## Appendix: Whisker length statistics from height counts, and bridging across a shield gap

### Data and question

A tin-plated shield is to be mounted 0.5 mm above a wide ground plane. Before mounting, with no plane in place, the height of every whisker on the shield is measured, where height means the distance of the tip from the tin surface. The readings below are made for this exercise. The counts are whole numbers, and the scale uncertainty is rounded to one figure.

| Quantity | Reading |
|---|---|
| Whiskers measured, $N$ | 2000 |
| Whiskers higher than $g_1=$ 30 µm | 768 |
| Whiskers higher than $g_2=$ 150 µm | 71 |
| Relative standard uncertainty of the height scale, $\sigma_\varepsilon$ | 0.02 |

The scale error is common to all heights and independent of the counting scatter.

The model has these premises:

- Whiskers are straight, of zero thickness, and rooted in a flat tin surface.
- Their directions are isotropic over the outward hemisphere and independent of their lengths $L$.
- $\ln L$ is normally distributed with standard deviation $s>0$, and the median length is $M$.
- Different whiskers are statistically independent.
- The ground plane extends far enough to meet every whisker that attains its height. Bridging means geometric contact.

Find $M$ and $s$ with their standard errors. Then find the probability that a whisker of the same population bridges the shield gap $G=$ 0.5 mm.

### The forward model

Let $\theta$ be the angle between a whisker and the outward surface normal, and let $u=\cos\theta$. The solid-angle element is $\sin\theta\,d\theta\,d\varphi$, whose magnitude is $du\,d\varphi$, so isotropy makes $u$ uniform between 0 and 1. A whisker of length $L$ reaches a parallel plane at distance $g$ if $Lu\ge g$. For $L>g$ this has probability $1-g/L$, and for $L\le g$ it has probability zero. Averaging over lengths gives

$$P(g)=\Pr(L>g)-g\,\mathrm{E}\!\left[L^{-1};\,L>g\right], \tag{1}$$

where the second term is the expectation restricted to $L>g$.

Let $\phi$ and $\Phi$ be the density and distribution function of the standard normal law. Write $L=Me^{sy}$ with $y$ standard normal. The condition $L>g$ becomes $y>-z$, with $z=\ln(M/g)/s$, so the first term is $\Phi(z)$. In the second term, completing the square gives

$$e^{-sy}\phi(y)=e^{s^2/2}\phi(y+s).$$

The restricted expectation is therefore $M^{-1}e^{s^2/2}\Phi(z-s)$, and

$$P(g)=\Phi(z)-\frac{g}{M}\,e^{s^2/2}\,\Phi(z-s). \tag{2}$$

The inversion becomes shorter with the length $\Lambda=Me^{-s^2/2}$, which equals $1/\mathrm{E}[L^{-1}]$. With $\eta=\ln(\Lambda/g)$,

$$P=\Phi(z)-e^{-\eta}\Phi(w),\qquad z=\frac{\eta}{s}+\frac{s}{2},\qquad w=\frac{\eta}{s}-\frac{s}{2}. \tag{3}$$

### Sensitivities

Since $z^2-w^2=2\eta$, the densities obey $\phi(z)=e^{-\eta}\phi(w)$. When (3) is differentiated with respect to $\eta$, the two density terms cancel. When it is differentiated with respect to $s$, they combine through $z-w=s$. The result is

$$dP=B\,d\eta+\phi(z)\,ds,\qquad B=e^{-\eta}\Phi(w). \tag{4}$$

Define $\lambda=\phi(z)/B=\phi(w)/\Phi(w)$. At fixed $g$, $d\eta=d\ln\Lambda$, so

$$\frac{dP}{B}=d\ln\Lambda+\lambda\,ds. \tag{5}$$

The function $\lambda(w)$ decreases strictly, because

$$\frac{d\lambda}{dw}=-\lambda\,(w+\lambda),\qquad w+\lambda=\frac{w\Phi(w)+\phi(w)}{\Phi(w)}.$$

The last numerator has derivative $\Phi(w)>0$ and tends to zero as $w\to-\infty$, so it is positive. A larger gap has a smaller $w$ at the same $\Lambda$ and $s$, and hence a larger $\lambda$.

### Two counts fix two parameters

Let subscripts 1 and 2 denote values at $g_1$ and $g_2$. The observed fractions are $p_1=$ 0.384 and $p_2=$ 0.0355. The equations to solve are $P_1=p_1$ and $P_2=p_2$.

At any fixed $s$, $P_1$ rises from 0 to 1 as $\ln\Lambda$ runs from $-\infty$ to $\infty$, since $B_1>0$. The first equation therefore defines one value of $\Lambda$ for each $s$. Along this curve, (5) gives $d\ln\Lambda=-\lambda_1ds$, and thus

$$\left.\frac{dP_2}{ds}\right|_{P_1=p_1}=B_2(\lambda_2-\lambda_1)>0. \tag{6}$$

$P_2$ increases along the curve, so at most one pair $(\Lambda,s)$ satisfies both equations.

The slope (6) also supplies Newton's step. For a trial $s$, solve $P_1=p_1$ for $\Lambda$, evaluate $P_2$, and replace $s$ by

$$s+\frac{p_2-P_2}{B_2(\lambda_2-\lambda_1)}. \tag{7}$$

Starting at $s=1$ gives the following sequence, with $M=\Lambda e^{s^2/2}$ in each row.

| Step | $s$ | $M$ (µm) |
|---|---|---|
| 0 | 1 | 49.634 |
| 1 | 0.90427 | 50.248 |
| 2 | 0.90291 | 50.256 |
| 3 | 0.90291 | 50.256 |

A further step leaves $s$ unchanged to the figures shown. The inferred parameters are $M=$ 50.3 µm and $s=$ 0.903, and the auxiliary length is $\Lambda=$ 33.4 µm.

### Scatter of the counts

The two counts come from the same whiskers, so their errors are correlated. For one whisker, let $I_1$ and $I_2$ be 1 if its height exceeds $g_1$ or $g_2$, respectively, and 0 otherwise. A whisker higher than $g_2$ is also higher than $g_1$, hence $I_1I_2=I_2$. The covariance of the indicators is $P_2-P_1P_2$. For the mean over $N$ independent whiskers, with the probabilities estimated by the observed fractions,

$$\mathrm{Var}\,p_i=\frac{p_i(1-p_i)}{N},\qquad \mathrm{Cov}(p_1,p_2)=\frac{p_2(1-p_1)}{N}. \tag{8}$$

The standard errors of the fractions are 0.011 for $p_1$ and 0.0041 for $p_2$.

### From count errors to parameter errors

Equation (5), written at both gaps, is a linear system for $d\ln\Lambda$ and $ds$. Subtracting its two members gives

$$ds=\frac{1}{\lambda_2-\lambda_1}\left(\frac{dp_2}{B_2}-\frac{dp_1}{B_1}\right). \tag{9}$$

Eliminating $ds$ instead, and using $d\ln M=d\ln\Lambda+s\,ds$, gives

$$d\ln M=\frac{1}{\lambda_2-\lambda_1}\left[(\lambda_2-s)\frac{dp_1}{B_1}+(s-\lambda_1)\frac{dp_2}{B_2}\right]. \tag{10}$$

At the solution, $B_1=$ 0.332, $B_2=$ 0.0774, $\lambda_1=$ 1.02 and $\lambda_2=$ 2.47.

Each result has the form $dX=a_1dp_1+a_2dp_2$. To first order in the errors, its counting variance is

$$\sigma_X^2=\frac{a_1^2p_1(1-p_1)+2a_1a_2p_2(1-p_1)+a_2^2p_2(1-p_2)}{N}. \tag{11}$$

The height scale enters separately. Let a true height be $(1+\varepsilon)$ times its reading. Both thresholds are then multiplied by $1+\varepsilon$. Because $P$ depends on $g/\Lambda$ and $s$, the same fractions are reproduced by multiplying $\Lambda$ and $M$ by $1+\varepsilon$ while leaving $s$ unchanged. The scale error thus adds $\sigma_\varepsilon^2$ to the variance of $\ln M$ and nothing to that of $s$.

### Carrying the errors to the shield gap

Let the subscript $G$ denote values at the shield gap, which is taken as known. Inserting the inferred $M$ and $s$ into (2) gives $P_G=$ 0.00124. Its response to the counts follows from (5) at $g=G$, with $d\ln\Lambda$ and $ds$ eliminated:

$$\frac{dP_G}{B_G}=\frac{(\lambda_G-\lambda_1)\,dp_2/B_2-(\lambda_G-\lambda_2)\,dp_1/B_1}{\lambda_2-\lambda_1}. \tag{12}$$

The scaled error $dP/B$ is therefore extrapolated linearly in $\lambda$ from the two measured gaps to the shield gap. Here $\lambda_G=$ 3.70 and $B_G=$ 0.00423. Since $G>g_2>g_1$, the ordering is $\lambda_G>\lambda_2>\lambda_1$. The weight of $p_1$ is negative and that of $p_2$ is positive. With the positive covariance in (8), the cross term in (11) lowers the variance of $P_G$. Treating the counts as independent would overstate this error.

A scale error changes $\ln\Lambda$ by $\varepsilon$ to first order, while $G$ stays fixed. It adds $(B_G\sigma_\varepsilon)^2$ to the variance of $P_G$.

| Result $X$ | $a_1$ | $a_2$ | Counting error | Scale error | Total standard error |
|---|---|---|---|---|---|
| $\ln M$ | 3.25 | −1.04 | 0.035 | 0.02 | 0.040 |
| $s$ | −2.07 | 8.88 | 0.038 | 0 | 0.038 |
| $P_G$ | −0.0108 | 0.101 | 4.0 × 10⁻⁴ | 8.5 × 10⁻⁵ | 4.1 × 10⁻⁴ |

For $P_G$, the product of weight and standard error is 1.2 × 10⁻⁴ for the lower threshold and 4.2 × 10⁻⁴ for the upper one. The count above $g_2$ thus makes the larger individual contribution.

The two outer curves, one total standard error above and below the bridging probability $P(g)$, lie much farther apart on the logarithmic scale at the shield gap than at either measured threshold. The gap $g$ is varied while the inferred values $M=$ 50.3 µm and $s=$ 0.903 and their errors are held fixed. The middle curve passes through both observed fractions, which determine it, and its value at $G$ is an extrapolation.

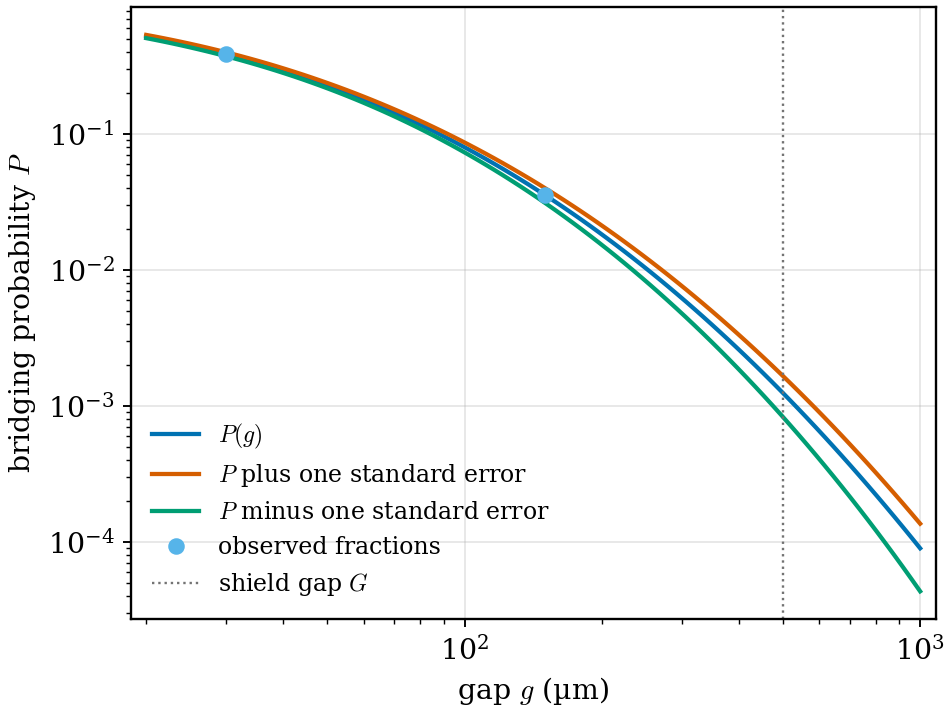

### Result

The median whisker length is 50.3 µm with a standard error of 2.0 µm. The standard deviation of $\ln L$ is 0.903 with a standard error of 0.038. A whisker of this population bridges the 0.5 mm gap with probability 0.00124, with a standard error of 4.1 × 10⁻⁴. The relative standard error of this probability is 33 %.

For another shield carrying $N$ independent whiskers of the same population, the expected number of bridges is $NP_G=$ 2.48, with an inferred standard error of 0.83. The probability of at least one bridge is

$$Q=1-(1-P_G)^N,\qquad \sigma_Q=N(1-P_G)^{N-1}\sigma_{P_G}, \tag{13}$$

where $\sigma_{P_G}$ is the total standard error of $P_G$ and the error formula is of first order. The values are $Q=$ 0.916 and $\sigma_Q=$ 0.069.